Ornstein-Zernike form of critical correlations

1. Model alloy and conventions

Take a model wiring alloy AB, with equal average amounts of A and B, on a rigid body-centred cubic (bcc) lattice of cube edge a. Below a critical temperature T_c it orders continuously: one species prefers the cube corners and the other the body centres (the B2 structure). We work above T_c, where all sites are equivalent, and write t = (T − T_c)/T_c.

Let σ_j = +1 if the site at R_j holds A and −1 if it holds B. For the superlattice wave vector Q = (2π/a)(1, 0, 0), the factor exp(iQ·R_j) is +1 on corners and −1 on centres. The variable s_j = σ_j exp(iQ·R_j) therefore has the same value on every site of a perfectly ordered crystal. Above T_c its thermal average ⟨s_j⟩ is zero. Define the correlation function and the structure factor by

G(R) = ⟨s_0 s_R⟩,   S(q) = Σ_R G(R) exp(−iq·R).   (1)

With atomic scattering amplitudes f_A and f_B, site j scatters with amplitude (f_A + f_B)/2 + σ_j (f_A − f_B)/2. For single scattering from N sites, the first term gives the fundamental Bragg reflections and the second gives the diffuse intensity

I(Q + q) = N |f_A − f_B|² S(q)/4.   (2)

Thus S(q) is the shape of the diffuse peak, with q measured from the superlattice position.

We allow any dimension d, keeping cubic symmetry, and write r = |R|. The volume per site is v, equal to a³/2 for bcc. The correlation length ξ is the decay length of G. The critical exponents are defined, as t → 0, by S(0) ∝ t^(−γ), ξ ∝ t^(−ν), and G ∝ 1/r^(d−2+η) for a ≪ r ≪ ξ.

Both derivations use the continuum limit, in which ξ, r and 1/q are all large compared with a. This limit is taken first, and r/ξ is then made large or small.

2. First route: the direct correlation function

Define the direct correlation function C(R) by the Ornstein-Zernike equation

G(R) = δ_R,0 + Σ_R′ C(R − R′) G(R′),   (3)

where δ_R,0 is 1 at the origin and 0 elsewhere. Iterating (3) expresses the total correlation as a sum over chains of direct links C. A Fourier transform turns the convolution into a product, S = 1 + ĈS, so

1/S(q) = 1 − Ĉ(q),   Ĉ(q) = Σ_R C(R) exp(−iq·R).   (4)

At the critical point S(0) diverges, which means that Ĉ(0) reaches 1. A diverging S(0) is therefore compatible with a C of finite range.

The premise of this route is that C is short-ranged in the following sense. As T → T_c, the sum Σ r⁴|C(R)| stays bounded, and

ℓ² = (1/(2d)) Σ_R r² C(R)   (5)

tends to a positive limit. The length ℓ measures the range of the direct links.

Inversion symmetry replaces the exponential in Ĉ by cos(q·R). This equals 1 − (q·R)²/2, with a remainder no larger than q⁴r⁴/24. Cubic symmetry replaces (q·R)² under the sum by q²r²/d. Hence

1/S(q) = 1/S(0) + ℓ²q² + O(q⁴).   (6)

Multiply by S(0) and set ξ² = ℓ²S(0); the inversion below shows that this ξ is the decay length. The remainder becomes of order q⁴ξ²/ℓ², which vanishes as 1/ξ² at fixed qξ. What remains is the Ornstein-Zernike form:

S(q) = S(0)/(1 + q²ξ²),   ξ² = ℓ²S(0).   (7)

Since ℓ stays finite and nonzero, ξ² and S(0) diverge with the same power of t. Therefore γ = 2ν.

To return to real space, take Q to be the sole ordering wave vector, so that S stays bounded in the rest of the Brillouin zone. In the continuum limit the inverse transform of (7) runs over all q:

G(r) = (v/ℓ²) ∫ d^dq (2π)^(−d) exp(iq·R)/(q² + 1/ξ²).

Write 1/(q² + 1/ξ²) as the integral of exp[−w(q² + 1/ξ²)] over w from 0 to ∞. Each Cartesian component of q then gives a Gaussian integral, equal to (4πw)^(−1/2) exp(−X²/(4w)), where X is the matching component of R. Multiplying the d factors gives

G(r) = (v/ℓ²) ∫₀^∞ dw (4πw)^(−d/2) exp[−w/ξ² − r²/(4w)].   (8)

Substitute w = (rξ/2) exp(y) and put μ = d/2 − 1. The integral of exp(−μy − x cosh y) over all real y is 2K_μ(x), where K_μ is the modified Bessel function of the second kind. So

G(r) = (v/ℓ²) (2π)^(−d/2) (rξ)^(−μ) K_μ(r/ξ).   (9)

Three cases follow from the standard properties of K_μ.

For d = 3, K_1/2(x) = √(π/(2x)) exp(−x), and

G(r) = v exp(−r/ξ)/(4πℓ²r).   (10)

For r ≫ ξ, the same expression is the leading term of K_μ(x) at any order μ, and

G(r) ≈ [v/(2ℓ²)] ξ^((3−d)/2) exp(−r/ξ)/(2πr)^((d−1)/2).   (11)

For r ≪ ξ and d > 2, K_μ(x) ≈ (Γ(μ)/2)(2/x)^μ, with Γ the gamma function. The length ξ cancels:

G(r) ≈ v Γ(d/2 − 1)/[4π^(d/2) ℓ² r^(d−2)].   (12)

Comparison with the definition of η gives η = 0. For d = 2, K_0(x) ≈ ln(1/x) replaces the power law by G ≈ [v/(2πℓ²)] ln(ξ/r).

3. Second route: mean-field response in real space

This route starts from an energy and finds how the alloy responds to a local disturbance. Let each site have z nearest neighbours, all on the other sublattice, at vectors b of length b. For bcc, z = 8 and b² = 3a²/4. Take

E = J Σ σ_i σ_j = −J Σ s_i s_j,

summed once over each neighbour pair, with J > 0 so that unlike neighbours are favoured.

Add a probe energy −k_B T Σ h_j s_j, where k_B is Boltzmann's constant and the fields h_j are dimensionless. Differentiating the Boltzmann average at zero field gives the fluctuation-response relation

∂⟨s_i⟩/∂h_j = ⟨s_i s_j⟩ = G(R_i − R_j).   (13)

So G is the response to a field on one site. By (1), S(q) is the response to a sinusoidal field, per unit amplitude.

In the mean-field approximation the sites are independent, with averages m_j = ⟨s_j⟩ and probabilities p_j = (1 + m_j)/2 that s_j = +1. Energy and mixing entropy give the free energy F:

F/(k_B T) = −(θ/z) Σ m_i m_j − Σ h_j m_j + Σ [p_j ln p_j + (1 − p_j) ln(1 − p_j)],

where θ = zJ/(k_B T) and the first sum runs over neighbour pairs. Setting ∂F/∂m_j = 0 gives

artanh m(R) = h(R) + (θ/z) Σ_b m(R + b).

To first order in the field, artanh m is m, so

m(R) − (θ/z) Σ_b m(R + b) = h(R).   (14)

A uniform field gives m = h/(1 − θ). Thus S(0) = 1/(1 − θ), which diverges at T_c = zJ/k_B, and θ = T_c/T = 1/(1 + t).

For slowly varying m, expand m(R + b) to second order. The linear terms cancel between opposite neighbours, and cubic symmetry makes the neighbour sum z[m + b²∇²m/(2d)]. Then

(1 − θ)m − ℓ²∇²m = h,   ℓ² = θb²/(2d).   (15)

For h ∝ cos(q·R), the operator −∇² becomes q², and the response is S(q) = 1/(1 − θ + ℓ²q²). This is the form (7), now with explicit coefficients:

S(0) = (1 + t)/t,   ξ² = ℓ²S(0) = b²/(2dt).   (16)

Hence γ = 1 and ν = 1/2, which satisfy γ = 2ν.

A unit field on the site at the origin becomes vδ(R) in the continuum, with δ the Dirac delta function. By (13) and (15),

−∇²G + G/ξ² = (v/ℓ²) δ(R).   (17)

Away from the origin, a radial solution obeys G″ + (d − 1)G′/r = G/ξ², where primes denote derivatives in r. Substituting G = u/r^((d−1)/2) removes the first derivative:

u″ = [1/ξ² + (d − 1)(d − 3)/(4r²)] u.   (18)

For r ≫ ξ the bracket tends to 1/ξ², and its second term is integrable at infinity. The decaying solution is then u ∝ exp(−r/ξ), so G ∝ exp(−r/ξ)/r^((d−1)/2), as in (11).

For r ≪ ξ, integrate (17) over a ball of radius r and use the divergence theorem. The surface area is Ω r^(d−1), with Ω = 2π^(d/2)/Γ(d/2). Keeping the flux term gives

−Ω r^(d−1) G′ = v/ℓ²,   so   G ≈ v/[(d − 2)Ωℓ² r^(d−2)] for d > 2.   (19)

Inserting this G into the omitted volume term shows that it is of relative order r²/ξ². Since Γ(d/2) = (d/2 − 1)Γ(d/2 − 1), equation (19) equals (12), and again η = 0.

For d = 3 the second term in (18) vanishes, so u is a pure exponential at every r > 0. Equation (19), with Ω = 4π, fixes its amplitude as v/(4πℓ²). This reproduces (10).

4. The diffuse peak of the model alloy

For bcc, (15) and (16) give ℓ² = θa²/8 and ξ = a/√(8t). Solving (14) for a sinusoidal field without the continuum step gives the lattice form

S(q) = 1/[1 − θ cos(q_x a/2) cos(q_y a/2) cos(q_z a/2)].   (20)

Along a cube axis, (20) falls to half its peak value at q = (2/a) arccos(1 − t). The half-width of (7) is 1/ξ.

Assume a = 0.30 nm and J = 8 meV as model parameters. Then T_c = 742.7 K, and the model gives:

t | T (K) | S(0) | ξ (nm) | 1/ξ (nm⁻¹) | lattice half-width (nm⁻¹)
0.04 | 772.4 | 26 | 0.530 | 1.886 | 1.892
0.01 | 750.1 | 101 | 1.06 | 0.9428 | 0.9436
0.0025 | 744.5 | 401 | 2.12 | 0.4714 | 0.4715

The two half-widths agree within 1 percent in each row. In real space, at t = 0.0025 and r = 7a along a cube axis, integrating (20) over the Brillouin zone gives G = 0.01682, while (10) gives 0.01694.

If f_A − f_B is constant across the peak, (2) and (7) make 1/I a straight line in q². Its slope divided by its intercept is ξ², so ξ follows without an absolute intensity scale.

How far from the superlattice position does the Ornstein-Zernike form describe the peak? The plot compares (7) with the lattice form (20) along a cube axis, for a = 0.30 nm and t = 0.04, 0.01 and 0.0025: as t falls, the plateau S(0) rises and gives way at a smaller q ≈ 1/ξ to a nearly common 1/q² tail. Up to q = 1/a the two forms differ by no more than about 2 percent, and they separate only toward the zone boundary, where (20) levels off while (7) keeps falling.

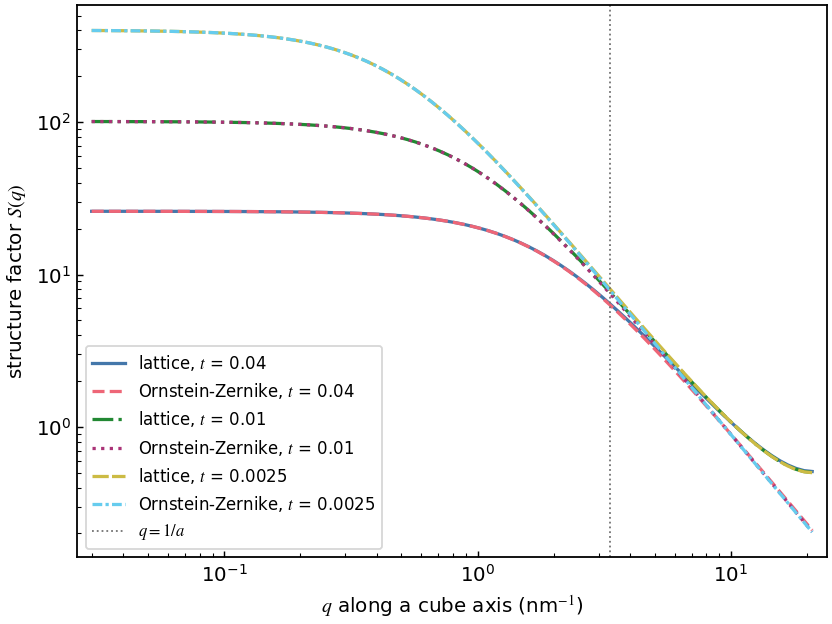

5. What each route assumes

Both routes assume a homogeneous equilibrium state above T_c, a continuous transition, cubic symmetry, a single ordering wave vector and the continuum limit. Both need d > 2 for the power law at short distance.

The first route needs no model energy. Equation (3) is a definition, and the physical premise is that the moments of C behave as stated around (5) all the way to T_c. This fixes the ratio γ/ν but leaves each exponent open. The further premise that 1 − Ĉ(0) vanishes linearly in t gives γ = 1 and ν = 1/2.

The result η = 0 rests on that moment premise. Suppose instead that G ∝ 1/r^(d−2+η) at T_c, with 0 < η < 1. Rescaling R by 1/q in the Fourier integral gives 1/S(q) ∝ q^(2−η), which contradicts (6). A system with such an η cannot have a short-ranged C at its critical point.

The second route assumes a nearest-neighbour energy, a free energy of independent sites and slow spatial variation. It also takes the mean-field response as the G of (13). In return it gives T_c, ℓ, γ and ν. Comparing (14) with (3) shows that it amounts to C = θ/z on nearest neighbours and C = 0 elsewhere, so it builds in the premise of the first route.

The mean-field response does not preserve the identity G(0) = ⟨s²⟩ = 1. The zone average of (20), which is its value of G(0), is 1.35 at t = 0.0025. Equations (16) and (20) are therefore results of the mean-field approximation to the energy E, whereas (7) and (9) to (12) hold for any system that meets the premises of the first route.